Dear colleague,

In the model below, five tunnelling matrix elements set the $J=0$ level pattern of the water dimer, and nuclear spin statistics remove one of its six levels. I put it to you as a problem with its solution.

## The problem

Take (H₂O)₂ with protons of spin 1/2 and oxygen nuclei of spin 0. Protons 1 and 2 are bound to oxygen X, protons 3 and 4 to oxygen Y, and these bonds stay intact. The permutations that respect the bonds are generated by

$$a=(12),\qquad d=(34),\qquad C=(XY)(1\;3\;2\;4).$$

Here $(1\;3\;2\;4)$ means $1\to3\to2\to4\to1$, and the right-hand factor of a product acts first. Then

$$C^2=ad,\qquad aCa=C^{-1},\qquad aC=(XY)(13)(24),\qquad dC=(XY)(14)(23).$$

The eight permutations $a^mC^n$, with $m=0,1$ and $n=0,\dots,3$, form a group isomorphic to $D_4$, whose identity I call $e$. Adding the inversion $E^*$, which commutes with all of them, gives $G_{16}$.

The one-dimensional representations of the permutation group are $\chi(a^mC^n)=p^ms^n$ with $p,s=\pm1$. I name them $A_1$, $B_1$, $A_2$, $B_2$ for $(p,s)=(+,+)$, $(+,-)$, $(-,+)$, $(-,-)$. The two-dimensional representation is $E$. A superscript on a label gives the parity under $E^*$.

The premises of the model are these:

- In the reference minimum, molecule X accepts the hydrogen bond and molecule Y donates it. A mirror plane contains the donor and exchanges protons 1 and 2.
- The $J=0$ ground state $|0\rangle$ localised in this minimum is real and symmetric under the reflection: $aE^*|0\rangle=|0\rangle$.
- The states $|g\rangle=g|0\rangle$ of the eight equivalent minima are orthonormal, and we diagonalise the Hamiltonian $H$ in their span.
- $H$ is real, commutes with $G_{16}$ and does not act on nuclear spin.

I write all energies $W$ as wavenumbers, that is, divided by $hc$. Let $M_+$ be the midpoint of $A_1^+$ and $B_1^+$, and $M_-$ that of $A_2^-$ and $B_2^-$. The following five values are assumed parameters, so the numerical results belong to the model.

| Quantity | Definition | Assumed value (cm⁻¹) |
|---|---|---|
| Even interchange splitting | $\Delta_+=W(B_1^+)-W(A_1^+)$ | 0.75 |
| Odd interchange splitting | $\Delta_-=W(B_2^-)-W(A_2^-)$ | 0.65 |
| Separation of the midpoints | $D=M_--M_+$ | 9 |
| Offset of $E^+$ | $\delta_+=W(E^+)-M_+$ | 0.05 |
| Offset of $E^-$ | $\delta_-=W(E^-)-M_-$ | 0.03 |

**(a)** Derive the levels in terms of the tunnelling matrix elements.

**(b)** Find their nuclear spin weights.

**(c)** Evaluate the matrix elements, the level positions and the shares of the $J=0$ population at $T$ = 5 K, with thermal equilibrium among all spin species.

**(d)** Decide whether you could recover all the matrix elements from intervals between the allowed $J=0$ levels.

## The solution

### (a) The levels

Define $h_g=\langle0|Hg|0\rangle$ and choose the energy origin so that $h_e=0$. Because $H$ is real and symmetric, $h_g=h_{g^{-1}}$. Because $aE^*$ leaves both $H$ and $|0\rangle$ unchanged, $h_g=h_{aga}$. The first relation pairs $C$ with $C^{-1}$, and the second pairs $aC$ with $dC$. Five elements remain:

- $h_a$, for the swap of the acceptor protons;
- $h_d$, for the swap of the donor protons;
- $h_{ad}$, for both swaps together;
- $h_1$, for the donor–acceptor interchanges $C$ and $C^{-1}$, of order four;
- $h_2$, for the interchanges $aC$ and $dC$, of order two.

Introduce the operators $R_k|g\rangle=|gk^{-1}\rangle$, which multiply like the permutations themselves. Since $\langle gk^{-1}|H|g\rangle=h_k$, we have $H=\sum_kh_kR_k$. With $Z=R_{ad}=R_C^2$ this becomes

$$H=h_aR_a+h_dR_aZ+h_{ad}Z+(h_1+h_2R_a)\,R_C\,(1+Z).$$

The mirror condition gives $E^*|g\rangle=gE^*|0\rangle=|ga\rangle=R_a|g\rangle$, so the eigenvalue of $R_a$ is the parity. The operator $Z$ commutes with every $R_k$, squares to one and has zero trace. It therefore splits the space into two blocks of dimension four.

**Block $Z=+1$.** The four states $\frac{1}{\sqrt{8}}\sum_g\chi(g)|g\rangle$ have $R_a=p$ and $R_C=s$. They are $A_1^+$, $B_1^+$, $A_2^-$ and $B_2^-$, with energies

$$\boxed{W_{p,s}=p\,(h_a+h_d)+h_{ad}+2s\,(h_1+p\,h_2)}$$

**Block $Z=-1$.** The factor $1+Z$ removes the interchange term. Here $R_CR_a=R_aR_C^{-1}=-R_aR_C$, so $R_C$ maps the even states onto the odd ones, and each parity $p$ occurs twice. On each pair the permutation $ad$ acts as $-1$, whereas it is $+1$ in all four one-dimensional representations. Each pair therefore belongs to $E$, with energy

$$\boxed{W(E^\pm)=\pm(h_a-h_d)-h_{ad}}$$

The pattern consists of an even triplet $A_1^+,E^+,B_1^+$ and an odd triplet $A_2^-,E^-,B_2^-$.

### (b) The spin weights

By the Pauli principle, a permutation $g$ multiplies the total wavefunction by the sign $\varepsilon(g)$ of its proton permutation. Exchanging the spinless oxygen nuclei contributes no sign.

A product of four proton spin states is unchanged by $g$ when the spins within each cycle are equal. The character of the 16 spin states is thus $2^r$, where $r$ counts the proton cycles, including those of length one.

| Class | $e$ | $a,\ d$ | $ad$ | $C,\ C^{-1}$ | $aC,\ dC$ |
|---|---|---|---|---|---|
| $\varepsilon$ | 1 | −1 | 1 | −1 | 1 |
| $\chi_{\rm spin}$ | 16 | 8 | 4 | 2 | 4 |
| $\chi$ of a single level | 1 | $p$ | 1 | $s$ | $ps$ |
| $\chi$ of $E$ | 2 | 0 | −2 | 0 | 0 |

The weight $w$ of a level is the number of times $\varepsilon$ occurs in the product of its spatial representation with the spin representation. Character orthogonality gives $w=\frac18\sum_g\varepsilon(g)\chi(g)\chi_{\rm spin}(g)$, so

$$w_{p,s}=\frac{20-16p+4(2p-1)s}{8},\qquad w_E=\frac{32-8}{8}=3.$$

The weights are **1 for $A_1$, 0 for $B_1$, 3 for $A_2$, 6 for $B_2$ and 3 for each $E$ level**. The value for $E$ counts all allowed states of that level, so you should not multiply it by the spatial degeneracy.

### (c) The numbers

The boxed formulas give $M_p=p(h_a+h_d)+h_{ad}$, and hence

$$\Delta_\pm=-4(h_1\pm h_2),\qquad D=-2(h_a+h_d),\qquad \delta_\pm=-2(h_{ad}\pm h_d).$$

Solving for the elements and inserting the data, I find

- $h_1=-(\Delta_++\Delta_-)/8$ = -0.1750 cm⁻¹,
- $h_2=-(\Delta_+-\Delta_-)/8$ = -0.0125 cm⁻¹,
- $h_{ad}=-(\delta_++\delta_-)/4$ = -0.0200 cm⁻¹,
- $h_d=-(\delta_+-\delta_-)/4$ = -0.0050 cm⁻¹,
- $h_a=-D/2-h_d$ = -4.4950 cm⁻¹.

The mean of the two interchange splittings fixes $h_1$ and their difference fixes $h_2$. The ratio $h_1/h_2$ is 14.0.

Let $\tilde\nu=W-W(A_1^+)$, so that the corresponding frequency is $c\tilde\nu$. The Boltzmann share of a level within $J=0$ is

$$f=\frac{w\,\exp(-hc\tilde\nu/k_BT)}{Q},$$

where $Q$ is the sum of the numerators over the six levels. With $k_BT/hc$ = 3.48 cm⁻¹, this sum is $Q$ = 4.44.

| Level | $w$ | $\tilde\nu$ (cm⁻¹) | $c\tilde\nu$ (GHz) | $f$ (%) |
|---|---|---|---|---|
| $A_1^+$ | 1 | 0 | 0 | 22.5 |
| $E^+$ | 3 | 0.425 | 12.7 | 59.7 |
| $B_1^+$ | 0 | 0.750 | 22.5 | 0 |
| $A_2^-$ | 3 | 9.050 | 271.3 | 5.0 |
| $E^-$ | 3 | 9.405 | 282.0 | 4.5 |
| $B_2^-$ | 6 | 9.700 | 290.8 | 8.3 |

At this temperature $E^+$ holds more than half of the $J=0$ population. The level $B_2^-$ is more populated than $A_2^-$ although it lies higher, by the factor $2\exp(-hc\Delta_-/k_BT)$ = 1.66.

The Boltzmann share $f$ sets the spin weight of a level against its energy, and I plot it against temperature for the five allowed levels, with the assumed splittings held fixed and all spin species in equilibrium. On warming, you see the population pass from $A_1^+$ to $E^+$, which dominates at the marked 5 K, and then spread into the odd triplet. Once $k_BT/hc$ is well above $D$ = 9 cm⁻¹, the shares approach the ratio of the weights, so the highest level, $B_2^-$, becomes the most populated.

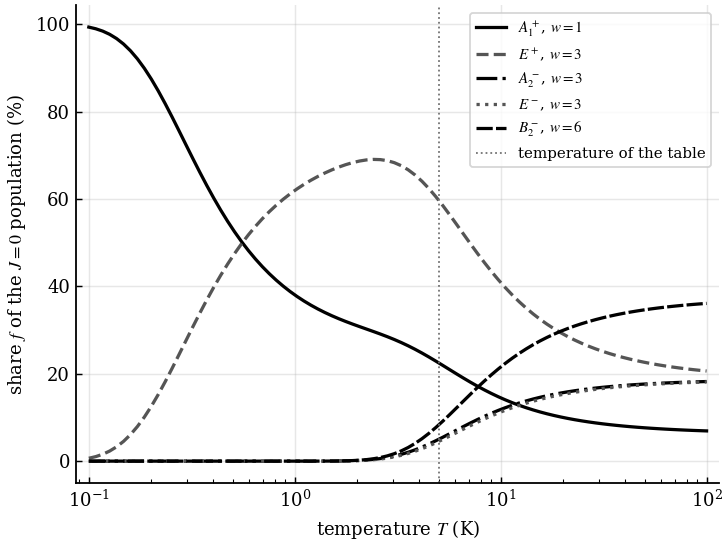

### (d) What the allowed levels determine

Since $B_1^+$ has weight zero, you have five allowed levels and four independent intervals for five unknowns. To find the undetermined combination, add a wavenumber $x$ to each of $h_a$, $h_d$ and $h_{ad}$, and subtract it from both $h_1$ and $h_2$. By the boxed formulas, $B_1^+$ moves by $7x$ and every allowed level moves by $-x$.

All intervals between allowed levels are then unchanged, while $\Delta_+$ changes by $8x$. Those intervals do give you $h_1-h_2=-\Delta_-/4$ and $h_a-h_d=[W(E^+)-W(E^-)]/2$. To separate $h_1$ from $h_2$, you need one datum beyond the allowed $J=0$ intervals, which in this problem is the assumed position of $B_1^+$, 0.75 cm⁻¹ above $A_1^+$.